\section{Gel point of a mixed organosilane sol: response to composition}

\subsection{Model and conventions}

The sol is the precursor of a low-permittivity organosilicate film. Its reference composition is equimolar tetraethoxysilane (TEOS) and methyltriethoxysilane (MTES).

\begin{itemize}
\item Functionality $f_i$: number of ethoxy groups on molecule $i$. An ethoxy group and the silanol group made from it by hydrolysis count as the same group. TEOS has $f=4$, MTES has $f=3$. Groups bound through Si--C do not react in the model.
\item Mole number $n_i$: amount of precursor $i$ put into the sol.
\item Conversion $p$: fraction of all groups that have been used up in Si--O--Si bonds. One bond uses two groups.
\item Equal reactivity: each group has reacted with the same probability $p$, independently of the others, and its partner is a random group of the sol.
\item No loops: bonds join separate molecules into trees. The number of molecules is taken to infinity.
\item Gel point $p_c$: the lowest conversion at which the mean cluster size diverges.
\end{itemize}

\subsection{Gel condition}

Enter a molecule through one of its bonds. The group at the far end of a bond is a random group, so the molecule entered is of kind $i$ with probability
\begin{equation}
w_i=\frac{n_i f_i}{\sum_j n_j f_j}.
\end{equation}
It has $f_i-1$ groups left. Call these the onward groups. Their mean number is
\begin{equation}
b=\sum_i w_i(f_i-1)=\frac{\sum_i n_i f_i(f_i-1)}{\sum_i n_i f_i}=f_e-1,
\qquad
f_e=\frac{\sum_i n_i f_i^2}{\sum_i n_i f_i}.
\label{eq:b}
\end{equation}
Each onward group has reacted with probability $p$, so every bond leads on to $pb$ further bonds on average. Start from a randomly chosen molecule, with mean functionality $\bar f=\sum_i n_i f_i/\sum_i n_i$, and add up the generations:
\begin{equation}
\langle N\rangle=1+p\bar f\left[1+pb+(pb)^2+\dots\right]=1+\frac{p\bar f}{1-pb},\qquad pb<1.
\end{equation}
The sum diverges when $pb$ reaches 1. Hence
\begin{equation}
p_c=\frac{1}{b}=\frac{1}{f_e-1}.
\label{eq:pc}
\end{equation}
A gel point below full conversion requires $b>1$, that is $f_e>2$.

\subsection{Reference sol}

Take one mole of each precursor.
\begin{itemize}
\item Groups: $3+4=7$.
\item Onward groups, weighted by the number of entrances: $3\cdot2+4\cdot3=18$.
\end{itemize}
\begin{equation}
b_0=\frac{18}{7},\qquad p_0=\frac{7}{18}=0.3889.
\end{equation}

\subsection{Question}

The composition of the reference sol is changed. In which direction does $p_c$ move, and by how much, when
\begin{enumerate}
\item the MTES mole fraction goes from one half to 0.7, or to 0.3;
\item both mole numbers are doubled, or inert solvent is added;
\item dimethyldiethoxysilane ($f=2$) is added;
\item trimethylethoxysilane ($f=1$) is added;
\item 1,2-bis(triethoxysilyl)ethane ($f=6$) is added;
\item the precursors of changes 3 and 5 are added together?
\end{enumerate}
In changes 3 to 5 the dose is $y=0.2$ mol per mole of TEOS. The amounts of TEOS and MTES stay as they were.

\subsection{Change 1: ratio of MTES to TEOS}

\textbf{Reasoning.} An entered TEOS molecule offers three onward groups, an entered MTES molecule two. More MTES lowers $b$, so $p_c$ rises. The end points fix the scale: pure TEOS gels at $1/3$, pure MTES at $1/2$. A straight line between them predicts a shift of $0.0333$ for the step to 0.7, and the opposite shift for the step to 0.3.

\textbf{Calculation.} Let $x$ be the mole fraction of MTES. Per mole of precursor there are $3x+4(1-x)=4-x$ groups, and the onward sum is $6x+12(1-x)=12-6x$. Therefore
\begin{equation}
p_c(x)=\frac{4-x}{12-6x},\qquad
\frac{dp_c}{dx}=\frac{1}{3(2-x)^2}>0.
\end{equation}
\begin{itemize}
\item $x=0.7$: $p_c=0.4231$, a shift of $0.0342$.
\item $x=0.3$: $p_c=0.3627$, a shift of $-0.0261$.
\end{itemize}
The sign is as predicted. The two shifts differ in size because the slope grows with $x$: the curve is convex, so a step towards MTES moves the gel point further than an equal step towards TEOS.

\subsection{Change 2: total amount}

\textbf{Reasoning.} The kind of molecule met at the end of a bond depends on the shares of the groups, not on their total. Doubling both amounts leaves the shares alone. Inert solvent adds no groups. The predicted shift is zero.

\textbf{Calculation.} Replace every $n_i$ in equation~(\ref{eq:b}) by $\lambda n_i$. The factor $\lambda$ cancels, so $b$ and $p_c$ are unchanged. This holds under the stated premises, including the absence of loops at every dilution. It concerns the conversion at the gel point, not the time needed to reach it.

\subsection{Adding a third precursor: general form}

Add $y$ moles of a precursor of functionality $g$ to one mole each of TEOS and MTES. The groups become $7+gy$, the onward sum $18+g(g-1)y$:
\begin{equation}
p_c(g,y)=\frac{7+gy}{18+g(g-1)y}.
\label{eq:add}
\end{equation}
Subtract $p_0=7/18$. The numerator over the common denominator is
\[
18(7+gy)-7\left[18+g(g-1)y\right]=gy(25-7g),
\]
which gives
\begin{equation}
\Delta p_c=\frac{g(25-7g)\,y}{18^2}\;\frac{1}{1+g(g-1)y/18}.
\label{eq:delta}
\end{equation}
The first factor is the first-order response. It can be read as a product of two effects:
\begin{itemize}
\item \emph{Encounter}: the newcomer is entered in proportion to $g$.
\item \emph{Contrast}: once entered, it offers $g-1$ onward groups instead of the mean $18/7$. The deficit is $(25-7g)/7$.
\end{itemize}
The sign follows from the contrast alone. Newcomers with $g\le3$ delay the gel, and those with $g\ge4$ advance it.

\subsection{Change 3: dimethyldiethoxysilane, $g=2$}

\textbf{Reasoning.} An entered molecule offers one onward group, fewer than $18/7$. So $b$ falls and $p_c$ rises. The newcomer holds a share $2y/(7+2y)=0.0541$ of the groups. Its relative deficit is $1-7/18=11/18$. The product, 3.30\%, is the relative fall of $b$ and, to first order, the relative rise of $p_c$.

\textbf{Calculation.} Equation~(\ref{eq:add}) gives
\begin{equation}
p_c=\frac{7+2y}{18+2y}=0.4022,
\end{equation}
a relative rise of 3.42\%.

For every finite $y$ the numerator is smaller than the denominator. This additive alone therefore cannot push the gel point to full conversion. As $y\to\infty$, $p_c$ tends to 1 from below: a difunctional molecule lengthens the path between branch points but passes the path on.

\subsection{Change 4: trimethylethoxysilane, $g=1$}

\textbf{Reasoning.} An entered molecule offers no onward group. The path ends there, so $p_c$ rises. The deficit per encounter is larger than for $g=2$, but each molecule is entered half as often. The products $g(25-7g)$ decide: 18 for $g=1$ against 22 for $g=2$. At small equal dose the monofunctional additive should therefore delay the gel \emph{less} than the difunctional one.

\textbf{Calculation.} The onward sum stays at 18, so the response is linear in $y$:
\begin{equation}
p_c=\frac{7+y}{18}=0.4000.
\end{equation}
The relative rise is 2.86\%, smaller than in change 3.

The order reverses at larger dose. Set the two gel points equal:
\begin{equation}
\frac{7+y}{18}=\frac{7+2y}{18+2y}
\;\Rightarrow\; 2y^2=4y
\;\Rightarrow\; y=2 .
\end{equation}
Both sols then gel at $p_c=1/2$. Above $y=2$ the monofunctional additive delays the gel more. With a large dose both additives dominate the encounters, and the deficit per encounter decides.

At $y=11$ the monofunctional sol has $p_c=1$. For $y>11$, $pb<1$ even at full conversion, and the model sol has no gel point.

\subsection{Change 5: 1,2-bis(triethoxysilyl)ethane, $g=6$}

\textbf{Reasoning.} The whole molecule, with its two silicon atoms, counts as one unit. It offers five onward groups, more than $18/7$, and is entered often because it has six groups. Both effects act together: $p_c$ falls, and the first-order response is larger in size than for either additive above. The products are $6(25-42)=-102$ against 22 and 18.

\textbf{Calculation.}
\begin{equation}
p_c=\frac{7+6y}{18+30y}=0.3417,
\end{equation}
a relative change of $-12.1$\%. The second factor in equation~(\ref{eq:delta}) reduces the first-order prediction, since the additive itself raises the onward sum.

\subsection{Comparison at equal dose}

All rows use $y=0.2$. Extra MTES and extra TEOS are included as the cases $g=3$ and $g=4$.

\begin{center}
\begin{tabular}{clccc}
\hline
$g$ & added precursor & first-order $\Delta p_c$ & full $\Delta p_c$ & $p_c$ \\
\hline
1 & trimethylethoxysilane & $0.0111$ & $0.0111$ & $0.4000$ \\
2 & dimethyldiethoxysilane & $0.0136$ & $0.0133$ & $0.4022$ \\
3 & MTES & $0.0074$ & $0.0069$ & $0.3958$ \\
4 & TEOS & $-0.0074$ & $-0.0065$ & $0.3824$ \\
6 & 1,2-bis(triethoxysilyl)ethane & $-0.0630$ & $-0.0472$ & $0.3417$ \\
\hline
\end{tabular}
\end{center}

The first-order entries for $g=3$ and $g=4$ are equal and opposite. Change 2 requires this: adding the same small amount of MTES and TEOS to the equimolar sol only scales it, so their responses must cancel.

The gel point rises with dose for $g\le3$ and falls for $g\ge4$, and the curves for $g=1$ and $g=2$ cross at $y=2$, beyond which the monofunctional additive delays the gel most. Plotted is $p_c$ from equation~(\ref{eq:add}) against the dose $y$ of a single added precursor, with TEOS and MTES held at one mole each.

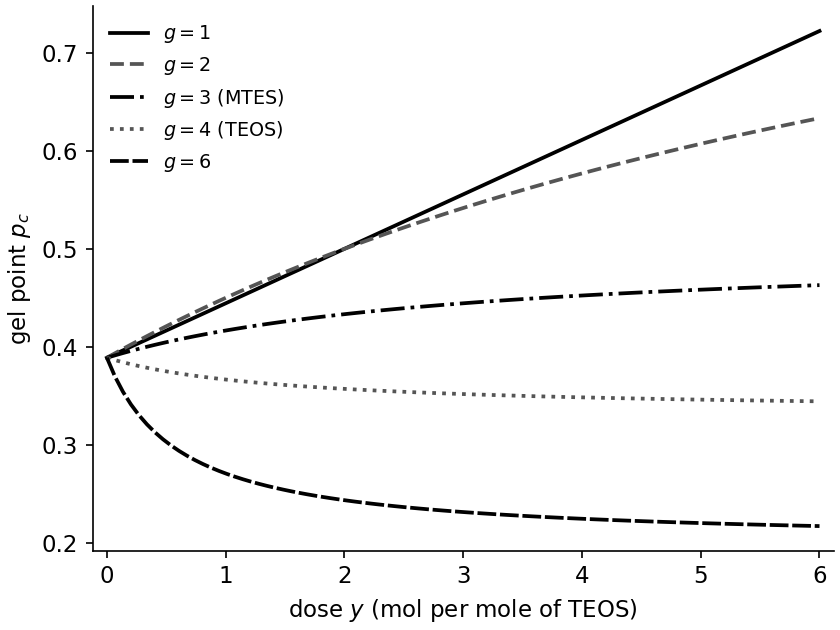

\subsection{Change 6: two additives together}

\textbf{Reasoning.} The difunctional additive raises $p_c$, the hexafunctional one lowers it. Some ratio of the two must leave $p_c$ at its reference value. The first-order strengths 22 and 102 suggest that less than a quarter of a mole of the hexafunctional additive balances one mole of the difunctional one.

\textbf{Calculation.} Let $y$ be the dose with $g=2$ and $z$ the dose with $g=6$. Require
\begin{equation}
\frac{7+2y+6z}{18+2y+30z}=\frac{7}{18}.
\end{equation}
Cross-multiplication gives $36y+108z=14y+210z$, so
\begin{equation}
z=\frac{22}{102}\,y=\frac{11}{51}\,y .
\end{equation}
For $y=0.2$ this is $z=0.0431$. The ratio does not depend on the dose, because the condition for an unchanged gel point is linear in the amounts. A smaller $z$ leaves the gel delayed, a larger $z$ advances it.

\subsection{Rule for the sign and size}

Compare the newcomer's $g-1$ with the mean number $b$ of onward groups in the sol. Fewer: $p_c$ rises. More: $p_c$ falls. For a small dose, multiply the difference by $g$ to rank the sizes. For a finite dose, recompute $b$ from equation~(\ref{eq:b}) and take $p_c=1/b$.